Come with electron 2 along route 1, the horizontal line in the top panel. It starts on the left, runs through the nucleus, then straight through electron 1, which I have pinned 0.1 bohr to the right. This is helium with a point nucleus, nonrelativistic, in a state of zero orbital angular momentum. Nothing really travels: I move one coordinate by hand and watch two terms in the short-distance expansion of the wave function, scaled so that its value with all three particles together is 1.

The first is the cusp term,

$$R\psi_{10}=-Z(r_1+r_2)+\tfrac12 r_{12},$$

where $r_1$ and $r_2$ are the distances from the nucleus, $r_{12}$ is the distance between the electrons, $Z=2$, and $R^2=r_1^2+r_2^2$. Our electron's curve is the blue one, C, in both lower panels.

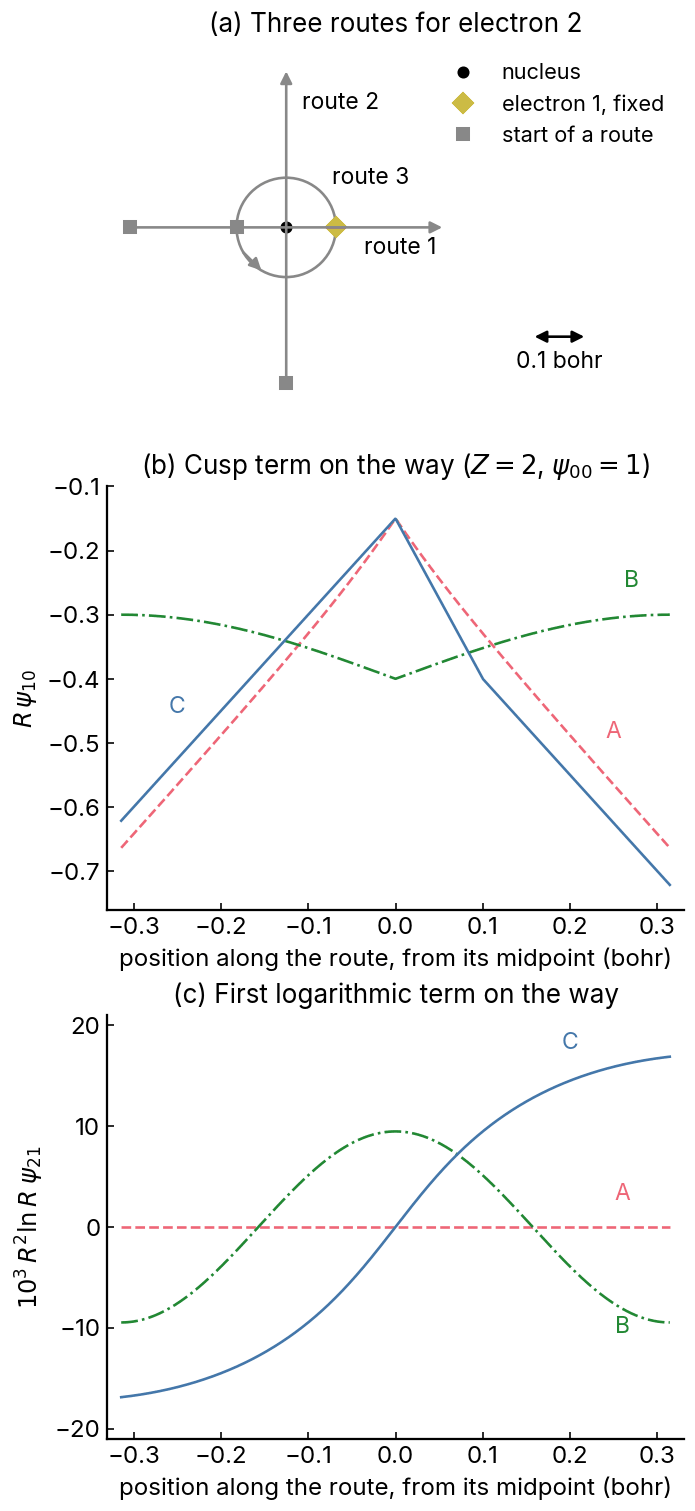

In panel (b), we climb a straight line to the nucleus, and there the slope drops by 4. That is $2Z$: the distance $r_2$ stops shrinking and starts growing. Keep going down the right side. There is a second, gentler break. Take the slopes before and after it from the axes and subtract. You get $+1$, twice the coefficient $\tfrac12$, and the sign has turned because this partner repels.

Now let the electron reach the same place by route 3, around the circle. That is the green curve, B, and the meeting is at its midpoint. The slopes there are quite different from those on the blue line, but their jump is again $+1$. The jump belongs to the meeting, and the rest of the slope belongs to the road.

Go down to panel (c) and make the first trip again. This is the first logarithmic term,

$$R^2\ln R\,\psi_{21}=-2\kappa\,\mathbf r_1\!\cdot\mathbf r_2\,\ln R,\qquad \kappa=\frac{Z(\pi-2)}{3\pi}=0.242,$$

with lengths in bohr. Put your finger on the blue curve at the nucleus, then at electron 1. Neither encounter leaves a corner. With electron 1 pinned, $R$ never falls below 0.1 bohr, so the logarithm never reaches its singular point. Two particles meeting is not enough to expose it; all three must meet.

But we can see it coming. Look at how steeply the blue curve passes through the centre of panel (c). The axis is in thousandths, so the slope is about 0.11 per bohr. Divide by the distance of electron 1, 0.1 bohr, and you have about 1.1 per square bohr.

Why divide? Because an ordinary smooth term proportional to $\mathbf r_1\cdot\mathbf r_2$ would give the same quotient wherever we pinned electron 1. Here the quotient is $-2\kappa\ln r_1$. Move the pin in to 0.01 bohr and send electron 2 through the nucleus again: the quotient becomes 2.2. At 0.001 bohr it is 3.3. Every factor of ten adds another 1.1, without end. The term itself dies away as the three particles close in. But with electron 1 pinned on the nucleus the slope would be zero, so our quotient is the change in slope per bohr that electron 1 has moved out. It has no finite limit, and so the mixed second derivative, one derivative for each electron, does not exist where all three meet. No choice of coefficient for a smooth $\mathbf r_1\cdot\mathbf r_2$ term can imitate that.

The sign of the curve deserves more caution. The blue curve is positive when both electrons are on the same side of the nucleus, which sounds odd for particles that repel. It is not the wave function's verdict on where they prefer to be. Measure $R$ in another unit and $\ln R$ shifts by a constant, which moves a multiple of $\mathbf r_1\cdot\mathbf r_2$ into the second-order term without a logarithm. The height in panel (c) depends on that bookkeeping. The extra 1.1 per factor of ten does not.

One last trip, up route 2. Electron 2 goes through the nucleus at right angles to electron 1's direction, and the pink line in panel (c) stays flat all the way. Yet in panel (b) the same trip has a sharp peak. An electron can pass right through a nucleus, feel the full cusp, and pick up nothing from this logarithm.